\section*{Appendix: Transverse spin--orbit coupling and the spin--spin constant of a $\pi^2$ configuration}

The second-order spin--orbit contribution $\lambda_{\rm SO}=a_\pi^2/(2\Delta E)$ to the spin--spin constant of a $\pi^2$ ${}^3\Sigma^-$ term rests on the assumption that the spin--orbit operator acts within the $\pi^2$ configuration. This amounts to keeping its component along the internuclear axis and discarding the transverse components. Here the transverse components are restored for one neighbouring $\sigma$ orbital. The correction is derived to lowest order in their strength and to all orders in $a_\pi$, and it is evaluated for two model molecules of the kind of Se$_2$ and Te$_2$.

\subsection*{Premises and conventions}

Consider a homonuclear diatomic molecule with fixed nuclei and no rotation. Energies are given as wavenumbers and angular momenta in units of $\hbar$. The projections of the total orbital and spin angular momenta on the axis $z$ are $\Lambda$ and $\Sigma$, and $\Omega=\Lambda+\Sigma$. Levels with opposite $\Omega$ are degenerate, so it suffices to treat $\Omega\ge0$.

Four electrons occupy a pair of orbitals $\pi_\pm$, with $l_z=\pm1$, and one orbital $\sigma$ of the same inversion parity. The remaining electrons form closed shells that take no part. The configurations are $\sigma^2\pi^2$ (called $\pi^2$ for short), $\sigma\pi^3$ and $\pi^4$. All their states are gerade, and that label is omitted.

The spin-free Hamiltonian is taken to be diagonal in the terms of these configurations, all built from the same orbitals. In particular, the electrostatic matrix element between the ${}^1\Sigma^+$ terms of $\sigma^2\pi^2$ and $\pi^4$ is set to zero. Term energies without spin--orbit coupling are measured from ${}^3\Sigma^-$. They are $\Delta E$ for the ${}^1\Sigma^+$ term of $\sigma^2\pi^2$, $E_T$ and $E_S$ for the ${}^3\Pi$ and ${}^1\Pi$ terms of $\sigma\pi^3$, and $E_Q$ for the ${}^1\Sigma^+$ term of $\pi^4$, with
\begin{equation}
0<\Delta E<E_T<E_S<E_Q .
\label{eq:order}
\end{equation}
The ${}^1\Delta$ term has $|\Omega|=2$ and does not couple to the levels of interest.

The spin--orbit operator $H_{\rm SO}$ is taken to be a sum of one-electron operators $h$, each linear in the spin and invariant under time reversal. Symmetry under rotation about the axis and under reflection in a plane containing it leaves two constants:
\begin{equation}
h=a\,l_zs_z+\frac{b}{2}\,(l_+s_-+l_-s_+),\qquad a\equiv a_\pi>0 .
\label{eq:h}
\end{equation}
Here $l_\pm$ stand for the matrices of unit angular momentum, with $l_+\pi_-=\sqrt2\,\sigma$ and $l_+\sigma=\sqrt2\,\pi_+$. The phase of $\sigma$ is chosen to make $b$ real and non-negative. For the three $p$ orbitals of a single atom, $h=\zeta\,\mathbf l\cdot\mathbf s$ corresponds to $a=b=\zeta$.

The constant $\lambda$ is defined by the effective operator $\tfrac23\lambda(3S_z^2-\mathbf S^2)$. In a triplet this operator has the eigenvalue $-4\lambda/3$ for $\Sigma=0$ and $2\lambda/3$ for $\Sigma=\pm1$, so that
\begin{equation}
2\lambda=E(1)-E(0^+).
\label{eq:def}
\end{equation}
The two energies belong to the components $X_2\,1$ and $X_1\,0^+$ that arise from ${}^3\Sigma^-$. Equation~\eqref{eq:def} is used as the definition of $\lambda$ at any coupling strength. The direct magnetic interaction between the electron spins is left out of the Hamiltonian, so $\lambda$ means the spin--orbit contribution throughout.

The four electrons are described as two holes in the closed shell $\sigma^2\pi^4$. A one-electron operator with matrix $h$ becomes the constant ${\rm tr}\,h$ plus a one-hole operator with matrix $-h^{\rm T}$. The trace of Eq.~\eqref{eq:h} vanishes. If each hole is labelled by the time reverse of the missing spin orbital, $h^{\rm T}$ turns into $h$. Each hole therefore has the spin--orbit operator $-h$, and the hole labels add up to $\Lambda$ and $\Sigma$.

A bar marks spin down, and $|pq|$ is the normalized determinant of two hole spin orbitals. With $\omega=l_z+s_z$, the axial part of $-h$ gives the energy $-a/2$ to $\pi_+$ and $\bar\pi_-$, which have $|\omega|=3/2$. It gives $+a/2$ to $\bar\pi_+$ and $\pi_-$, which have $|\omega|=1/2$, and zero to $\sigma$ and $\bar\sigma$. The transverse part connects $\bar\pi_+$ with $\sigma$ and $\pi_-$ with $\bar\sigma$, each with the element $-b/\sqrt2$. It annihilates the two spin orbitals with $|\omega|=3/2$.

\subsection*{The result and the step at which the assumption enters}

The $\pi^2$ configuration has two determinants with $\Omega=0$,
\begin{equation}
D_{3/2}=|\pi_+\bar\pi_-|,\qquad D_{1/2}=|\bar\pi_+\pi_-| ,
\end{equation}
with axial spin--orbit energies $-a$ and $+a$. Reflection in the $xz$ plane sends $\pi_\pm$ to $-\pi_\mp$, leaves $\sigma$ unchanged, and sends the spin functions $\alpha$ to $\beta$ and $\beta$ to $-\alpha$. Both determinants are invariant under it and thus have the symmetry $0^+$. The term functions, with $\Omega$ as a subscript, are
\begin{equation}
\begin{aligned}
|{}^3\Sigma^-_0\rangle&=(D_{1/2}+D_{3/2})/\sqrt2 ,\\
|{}^1\Sigma^+_0\rangle&=(D_{1/2}-D_{3/2})/\sqrt2 ,\\
|{}^3\Sigma^-_1\rangle&=|\pi_+\pi_-| .
\end{aligned}
\label{eq:sigma}
\end{equation}
With these phases $\langle{}^3\Sigma^-_0|H_{\rm SO}|{}^1\Sigma^+_0\rangle=a$, and the diagonal elements of $H_{\rm SO}$ vanish for all three functions. Within the configuration the $\Omega=1$ component has no partner and stays at zero. The $0^+$ block is
\begin{equation}
\begin{pmatrix}0&a\\ a&\Delta E\end{pmatrix},
\label{eq:two}
\end{equation}
and its lower root is $-W$, where
\begin{equation}
W(a)=\tfrac12(R-\Delta E),\qquad R=\sqrt{\Delta E^2+4a^2}.
\label{eq:W}
\end{equation}
The corresponding eigenfunction is
\begin{equation}
|0^+\rangle=\cos\theta\,|{}^3\Sigma^-_0\rangle-\sin\theta\,|{}^1\Sigma^+_0\rangle ,
\qquad \tan2\theta=\frac{2a}{\Delta E},
\label{eq:state}
\end{equation}
with $0<\theta<\pi/4$ and $\sin2\theta=2a/R$. The $\Omega=0$ component is lowered, and Eq.~\eqref{eq:def} gives
\begin{equation}
\lambda_0=\frac W2=\frac{a^2}{2\Delta E}-\frac{a^4}{2\Delta E^3}+\dots ,
\label{eq:lam0}
\end{equation}
where the series converges for $2a<\Delta E$. Its first term is $\lambda_{\rm SO}$, and at the same level of approximation the singlet admixture has the magnitude $\theta=a/\Delta E$. For $a\gg\Delta E$ the angle tends to $\pi/4$ and $|0^+\rangle$ tends to $D_{3/2}$, an equal mixture of singlet and triplet. The root \eqref{eq:W} thus carries the ${}^3\Sigma^-$ term over into two levels that are labelled $0^+$ and $1$, as in Hund's case (c).

The assumption enters in the use of Eq.~\eqref{eq:two} as the whole $0^+$ block and of zero as the energy of the $\Omega=1$ level. Both steps require that $H_{\rm SO}$ should not lead out of the space spanned by the functions \eqref{eq:sigma}. The axial part meets this requirement. The transverse part changes $\Lambda$ by one unit, whereas the terms of $\pi^2$ have $\Lambda=0$ or $\pm2$. It therefore has no matrix element inside the configuration, and confining the calculation to $\pi^2$ is equivalent to setting $b=0$. Its elements to $\Pi$ terms shift the levels in second order, which is the order of $\lambda_{\rm SO}$ itself.

\subsection*{The Hamiltonian with the transverse coupling}

Two holes in six spin orbitals give fifteen states. Four have the symmetry $0^+$ and one has $0^-$; there are three for each of $\Omega=\pm1$ and two for each of $\Omega=\pm2$. The $0^+$ and $\Omega=1$ blocks are completed by the functions
\begin{equation}
\begin{aligned}
|{}^3\Pi_{0^+}\rangle&=-\bigl(|\sigma\pi_-|+|\bar\pi_+\bar\sigma|\bigr)/\sqrt2 ,\\
|Q\rangle&=|\sigma\bar\sigma| ,\\
|{}^3\Pi_1\rangle&=-\bigl(|\pi_+\bar\sigma|+|\bar\pi_+\sigma|\bigr)/\sqrt2 ,\\
|{}^1\Pi_1\rangle&=-\bigl(|\pi_+\bar\sigma|-|\bar\pi_+\sigma|\bigr)/\sqrt2 ,
\end{aligned}
\label{eq:pi}
\end{equation}
where $|Q\rangle$ is the ${}^1\Sigma^+$ term of $\pi^4$. Let $H_\perp$ be the transverse part of $H_{\rm SO}$. Applying the one-hole rules to each column of the determinants gives
\begin{equation}
\begin{aligned}
H_\perp D_{3/2}&=0,\\
H_\perp D_{1/2}&=b\,|{}^3\Pi_{0^+}\rangle ,\\
H_\perp|{}^3\Pi_{0^+}\rangle&=b\,\bigl(D_{1/2}+|Q\rangle\bigr),\\
H_\perp|{}^3\Sigma^-_1\rangle&=\tfrac12b\,\bigl(|{}^3\Pi_1\rangle+|{}^1\Pi_1\rangle\bigr).
\end{aligned}
\label{eq:action}
\end{equation}
The axial part gives $+a/2$ to both determinants of ${}^3\Pi_{0^+}$. It gives $-a/2$ to $|\pi_+\bar\sigma|$ and $+a/2$ to $|\bar\pi_+\sigma|$, and so couples ${}^3\Pi_1$ to ${}^1\Pi_1$ with the element $-a/2$. In the order ${}^3\Sigma^-_0$, ${}^1\Sigma^+_0$, ${}^3\Pi_{0^+}$, $Q$ the first block is
\begin{equation}
H(0^+)=\begin{pmatrix}
0&a&b/\sqrt2&0\\
a&\Delta E&b/\sqrt2&0\\
b/\sqrt2&b/\sqrt2&E_T+a/2&b\\
0&0&b&E_Q
\end{pmatrix},
\label{eq:H0}
\end{equation}
and in the order ${}^3\Sigma^-_1$, ${}^3\Pi_1$, ${}^1\Pi_1$ the second is
\begin{equation}
H(1)=\begin{pmatrix}
0&b/2&b/2\\
b/2&E_T&-a/2\\
b/2&-a/2&E_S
\end{pmatrix}.
\label{eq:H1}
\end{equation}
We require $a^2<4E_TE_S$, so that both $\Pi$ levels of Eq.~\eqref{eq:H1} lie above zero at $b=0$. Reversing the signs of the $\Pi$ functions reverses the sign of $b$ in both matrices. The eigenvalues are therefore even in $b$, and the first correction is of order $b^2$.

\subsection*{The first correction}

Let $c_1,\dots,c_4$ be the components of an eigenvector of Eq.~\eqref{eq:H0} with energy $E$. The fourth row gives $c_4=-b\,c_3/(E_Q-E)$. Inserting this in the third row gives $(b/\sqrt2)\,c_3=-x\,(c_1+c_2)$, with
\begin{equation}
x(E)=\frac{b^2/2}{E_T+a/2-E-b^2/(E_Q-E)} .
\label{eq:x}
\end{equation}
The first two rows then form an eigenvalue problem for the energy-dependent matrix
\begin{equation}
H_{\rm eff}(E)=\begin{pmatrix}-x&a-x\\ a-x&\Delta E-x\end{pmatrix}.
\label{eq:eff}
\end{equation}
This is Eq.~\eqref{eq:two} with two changes. Both diagonal elements are lowered by $x$, which leaves their difference equal to $\Delta E$, and the coupling $a$ is replaced by $a-x$. The lowest level consequently satisfies
\begin{equation}
E=-x(E)-W\bigl(a-x(E)\bigr).
\label{eq:self}
\end{equation}
To order $b^2$, the function $x$ may be evaluated at $E=-W(a)$ without the last term of its denominator. Since $dW/da=2a/R=\sin2\theta$, the result is
\begin{equation}
E(0^+)=-W-x_0\,(1-\sin2\theta)+O(b^4),\qquad
x_0=\frac{b^2/2}{E_T+a/2+W}.
\label{eq:E0}
\end{equation}

For $\Omega=1$, let $M$ be the lower right $2\times2$ block of Eq.~\eqref{eq:H1} and let $v=(b/2,\,b/2)^{\rm T}$. To lowest order the $\Pi$ components of the eigenvector are $-M^{-1}v$, and the energy shift is $-v^{\rm T}M^{-1}v$. With
\begin{equation}
M^{-1}=\frac{1}{E_TE_S-a^2/4}\begin{pmatrix}E_S&a/2\\ a/2&E_T\end{pmatrix}
\end{equation}
this gives
\begin{equation}
E(1)=-y+O(b^4),\qquad
y=\frac{b^2}{4}\,\frac{E_T+E_S+a}{E_TE_S-a^2/4}.
\label{eq:E1}
\end{equation}
Both levels are lowered, and $\lambda$ changes by half the difference of the two lowerings. Writing $\lambda=\lambda_0+\delta\lambda+O(b^4)$, we obtain the first correction:
\begin{equation}
\delta\lambda=\frac{b^2}{4}\left[\frac{1-\sin2\theta}{E_T+a/2+W}
-\frac{E_T+E_S+a}{2E_TE_S-a^2/2}\right].
\label{eq:main}
\end{equation}
The energy $E_Q$ is absent from this expression; by Eq.~\eqref{eq:x} it first enters at order $b^4$.

No expansion in $a/\Delta E$ has been made. The expansion in $b$ requires $b\ll E_\Pi$ and $x_0\ll R$, where
\begin{equation}
E_\Pi=\tfrac12(E_T+E_S)-\tfrac12\sqrt{(E_S-E_T)^2+a^2}
\label{eq:EPi}
\end{equation}
is the lower eigenvalue of $M$. Because $E_\Pi<E_T$, the first condition also makes $b$ small against the energy denominators in Eq.~\eqref{eq:x}. The second condition permits the linearization of $W(a-x)$.

The singlet admixture follows from Eq.~\eqref{eq:eff}. The ratio $-c_2/c_1$ is the tangent of the angle in Eq.~\eqref{eq:state} with $a$ replaced by $a-x$. Since $d\theta/da=\Delta E/R^2$, the angle changes to order $b^2$ by
\begin{equation}
\delta\theta=-\frac{x_0\,\Delta E}{R^2},
\label{eq:dtheta}
\end{equation}
so the transverse coupling reduces the singlet-to-triplet ratio in $X_1\,0^+$. It also gives both levels some $\Pi$ character, so that $\Lambda$ and $\Sigma$ cease to be good quantum numbers. To order $b^2$ the $\Pi$ weights are $c_3^2$ and $|M^{-1}v|^2$, that is,
\begin{equation}
w_0=\frac{x_0\,(1-\sin2\theta)}{E_T+a/2+W},\qquad
w_1=\frac{b^2}{4}\,\frac{(E_T+a/2)^2+(E_S+a/2)^2}{(E_TE_S-a^2/4)^2}.
\label{eq:weights}
\end{equation}

\subsection*{Sign of the correction}

Expanding Eq.~\eqref{eq:main} in $a$ separates the orders of ordinary perturbation theory in $H_{\rm SO}$. One finds $\delta\lambda=\lambda^{(2)}+\lambda^{(3)}+O(a^2b^2)$, with
\begin{equation}
\lambda^{(2)}=\frac{b^2}{8}\left(\frac1{E_T}-\frac1{E_S}\right)
\label{eq:l2}
\end{equation}
and
\begin{equation}
\lambda^{(3)}=-\frac{ab^2}{2}\left(\frac{1}{\Delta E\,E_T}+\frac1{4E_T^2}+\frac1{4E_TE_S}\right).
\label{eq:l3}
\end{equation}
The complete second-order constant of the model is $\lambda_{\rm SO}+\lambda^{(2)}$. The added term is positive by Eq.~\eqref{eq:order}, and it is the remainder of a cancellation. The squared elements that connect ${}^3\Sigma^-$ with the $\Pi$ terms sum to $b^2/2$ for either value of $\Omega$. For $\Omega=0$ the whole sum belongs to ${}^3\Pi$, while for $\Omega=1$ it is shared equally between ${}^3\Pi$ and ${}^1\Pi$. If these two terms were degenerate, the second-order shifts would be equal and $\lambda^{(2)}$ would vanish. Relative to the original result,
\begin{equation}
\frac{\lambda^{(2)}}{\lambda_{\rm SO}}
=\frac{b^2}{4a^2}\,\frac{\Delta E}{E_T}\,\frac{E_S-E_T}{E_S},
\label{eq:ratio}
\end{equation}
in which each of the last two factors is less than one.

The third-order term has no such cancellation, since its three parts have the same sign. The first part is the largest, because $\Delta E<E_T$. It is the change of $a^2/(2\Delta E)$ when $a$ is reduced by $b^2/(2E_T)$, and it arises from the closed path through ${}^3\Sigma^-_0$, ${}^1\Sigma^+_0$ and ${}^3\Pi_{0^+}$ in Eq.~\eqref{eq:H0}.

The negative sign can be read from Eq.~\eqref{eq:action}. The transverse operator moves a $\pi$ hole into $\sigma$ if that hole has $|\omega|=1/2$. The function ${}^3\Sigma^-_1$ contains one such hole at every value of $a$. The function $|0^+\rangle$ contains $D_{1/2}$ with the weight $(1-\sin2\theta)/2$, so its mean number of such holes is $1-\sin2\theta$. The axial coupling thus removes from $X_1\,0^+$ the component on which the transverse coupling acts, and the $\Pi$ terms lower this level less than they would lower a pure triplet. This sign depends on the $\sigma$ orbital being filled. For two electrons in $\pi$ with an empty $\sigma$ orbital above them, the same matrices hold with $-a$ and $-b$ in place of $a$ and $b$. Then $\lambda_{\rm SO}$ and $\lambda^{(2)}$ keep their signs and $\lambda^{(3)}$ is reversed.

The sign of the full correction follows from Eq.~\eqref{eq:main}. The first fraction in the bracket decreases with $a$, because $\sin2\theta$ and $W$ both increase. The second fraction increases with $a$ and diverges as $a^2$ approaches $4E_TE_S$. The bracket is positive at $a=0$, so it has a single zero $a_c$ in this interval, independent of $b$, and $\delta\lambda$ is negative for $a>a_c$. Setting $\lambda^{(2)}+\lambda^{(3)}=0$ gives the estimate
\begin{equation}
a_c\approx a_*=\frac{E_S-E_T}{1+E_S/E_T+4E_S/\Delta E}.
\label{eq:astar}
\end{equation}
For $a>a_c$, a calculation that includes the $\Pi$ terms but stops at second order in $H_{\rm SO}$ gives their effect on $\lambda$ the wrong sign.

\subsection*{Size of the correction in two model molecules}

Two models, A and B, represent the setting of Se$_2$ and Te$_2$: a heavy homonuclear molecule whose $\pi^2$ configuration gives the components $X_1\,0^+$ and $X_2\,1$. Their parameters, listed in Table~\ref{tab:par}, are all assumed round values. Model B is given the stronger spin--orbit coupling and the smaller term separations. In both, $b$ is assumed equal to $a$, as for the $p$ orbitals of one atom. The numbers that follow are properties of these models and are not values for the real molecules.

\begin{table}[ht]
\centering
\caption{Assumed parameters of the two models, in cm$^{-1}$.}
\label{tab:par}
\begin{tabular}{lcccccc}
\hline
Model & $a$ & $b$ & $\Delta E$ & $E_T$ & $E_S$ & $E_Q$\\
\hline
A & 2000 & 2000 & 7000 & 24000 & 30000 & 50000\\
B & 4000 & 4000 & 6000 & 20000 & 25000 & 42000\\
\hline
\end{tabular}
\end{table}

The expansion parameter $b/E_\Pi$ is 0.084 in model A and 0.21 in model B, and $x_0/R$ is 0.010 and 0.033. Table~\ref{tab:res} collects the results. The entry $\lambda_{\rm num}$ is obtained from Eq.~\eqref{eq:def} with the lowest eigenvalues of the matrices \eqref{eq:H0} and \eqref{eq:H1}, found numerically, and so contains all orders in $b$.

\begin{table}[ht]
\centering
\caption{Spin--spin constant and its corrections in the two models, in cm$^{-1}$.}
\label{tab:res}
\begin{tabular}{llrr}
\hline
Quantity & Source & Model A & Model B\\
\hline
$\lambda_{\rm SO}$ & $a^2/(2\Delta E)$ & $285.7$ & $1333.3$\\
$\lambda_0$ & Eqs.~\eqref{eq:W}, \eqref{eq:lam0} & $265.6$ & $1000.0$\\
$\lambda^{(2)}$ & Eq.~\eqref{eq:l2} & $4.2$ & $20.0$\\
$\lambda^{(3)}$ & Eq.~\eqref{eq:l3} & $-26.9$ & $-302.7$\\
$\delta\lambda$ & Eq.~\eqref{eq:main} & $-19.2$ & $-164.2$\\
$\lambda_0+\delta\lambda$ & order $b^2$ & $246.4$ & $835.8$\\
$\lambda_{\rm num}$ & Eqs.~\eqref{eq:H0}, \eqref{eq:H1} & $246.8$ & $842.1$\\
\hline
\end{tabular}
\end{table}

In model A the transverse coupling lowers $X_1\,0^+$ by 39.5~cm$^{-1}$ and $X_2\,1$ by 77.9~cm$^{-1}$, according to Eqs.~\eqref{eq:E0} and \eqref{eq:E1}. In model B the lowerings are 66.7 and 395.2~cm$^{-1}$. The upper component moves further in both cases, and $\lambda$ falls below $\lambda_0$ by 7.2\% in A and 16.4\% in B. The terms beyond order $b^2$, given by $\lambda_{\rm num}-\lambda_0-\delta\lambda$, amount to 2.3\% and 3.9\% of $|\delta\lambda|$.

The zero of Eq.~\eqref{eq:main} lies at $a_c=311$~cm$^{-1}$ for the term energies of A and at $265$~cm$^{-1}$ for those of B; the estimate \eqref{eq:astar} gives 309 and 264~cm$^{-1}$. Both models have $a>a_c$. The second-order term $\lambda^{(2)}$, which is 1.5\% of $\lambda_{\rm SO}$ in A and 1.5\% in B, is accordingly opposite in sign to $\delta\lambda$, and it is also smaller in magnitude. Adding $\lambda^{(3)}$ restores the sign but overestimates $|\delta\lambda|$ by factors of 1.19 and 1.72.

The transverse correction to $\lambda$ is plotted against $a$ for the term energies of model A, with $b$ held at 2000~cm$^{-1}$. The result $\delta\lambda$ of Eq.~\eqref{eq:main} starts from the positive value $\lambda^{(2)}$, changes sign at $a_c$ and stays close to the numerical difference $\lambda_{\rm num}-\lambda_0$ over the whole range. The sum $\lambda^{(2)}+\lambda^{(3)}$ is its tangent at $a=0$, which locates the zero well but falls increasingly below $\delta\lambda$ as $a$ grows.

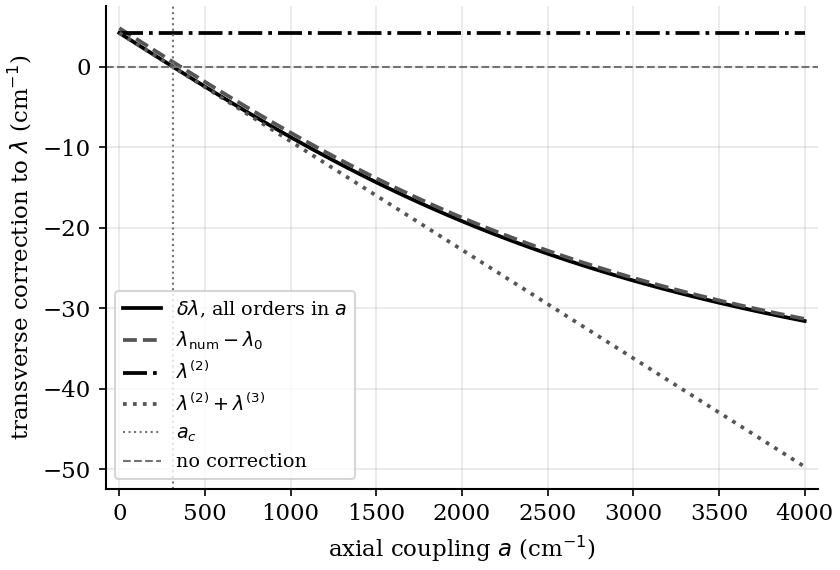

The correction can be compared with the one obtained inside the configuration by replacing $\lambda_{\rm SO}$ with the root $\lambda_0$. That replacement lowers $\lambda$ by 20.1~cm$^{-1}$ in A and 333.3~cm$^{-1}$ in B. The transverse correction acts in the same direction and is 0.95 and 0.49 times as large. Since $\delta\lambda$ is proportional to $b^2$, halving the assumed $b$ would reduce these ratios to a quarter of their values.

The mixing angle $\theta$ is 0.260~rad in A and 0.464~rad in B, against the first-order values $a/\Delta E=0.286$ and $0.667$. Equation~\eqref{eq:dtheta} reduces it by 3.3\% and 4.3\%. The $\Pi$ weights of Eq.~\eqref{eq:weights} are $w_0=0.15$\% and $w_1=0.31$\% in A, and $w_0=0.28$\% and $w_1=1.97$\% in B. All four are smaller than the relative change of $\lambda$ in the same model. Each level shift is a $\Pi$ weight multiplied by a separation from the $\Pi$ levels, whereas the splitting with which it is compared is the much smaller energy $W$.

The correction also affects a value of $a_\pi$ deduced from the splitting. Equation~\eqref{eq:W} implies $a^2=W(W+\Delta E)$. If $\Delta E$ is known and the interval $2\lambda$ is interpreted within the $\pi^2$ configuration, the apparent coupling constant is
\begin{equation}
a_{\rm app}=\sqrt{2\lambda\,(2\lambda+\Delta E)}
=a+\frac{2\,\delta\lambda}{\sin2\theta}+O(b^4).
\label{eq:app}
\end{equation}
To order $b^2$ it lies below the constant $a_\pi$ of the Hamiltonian by 77~cm$^{-1}$, or 3.9\%, in model A, and by 411~cm$^{-1}$, or 10.3\%, in model B.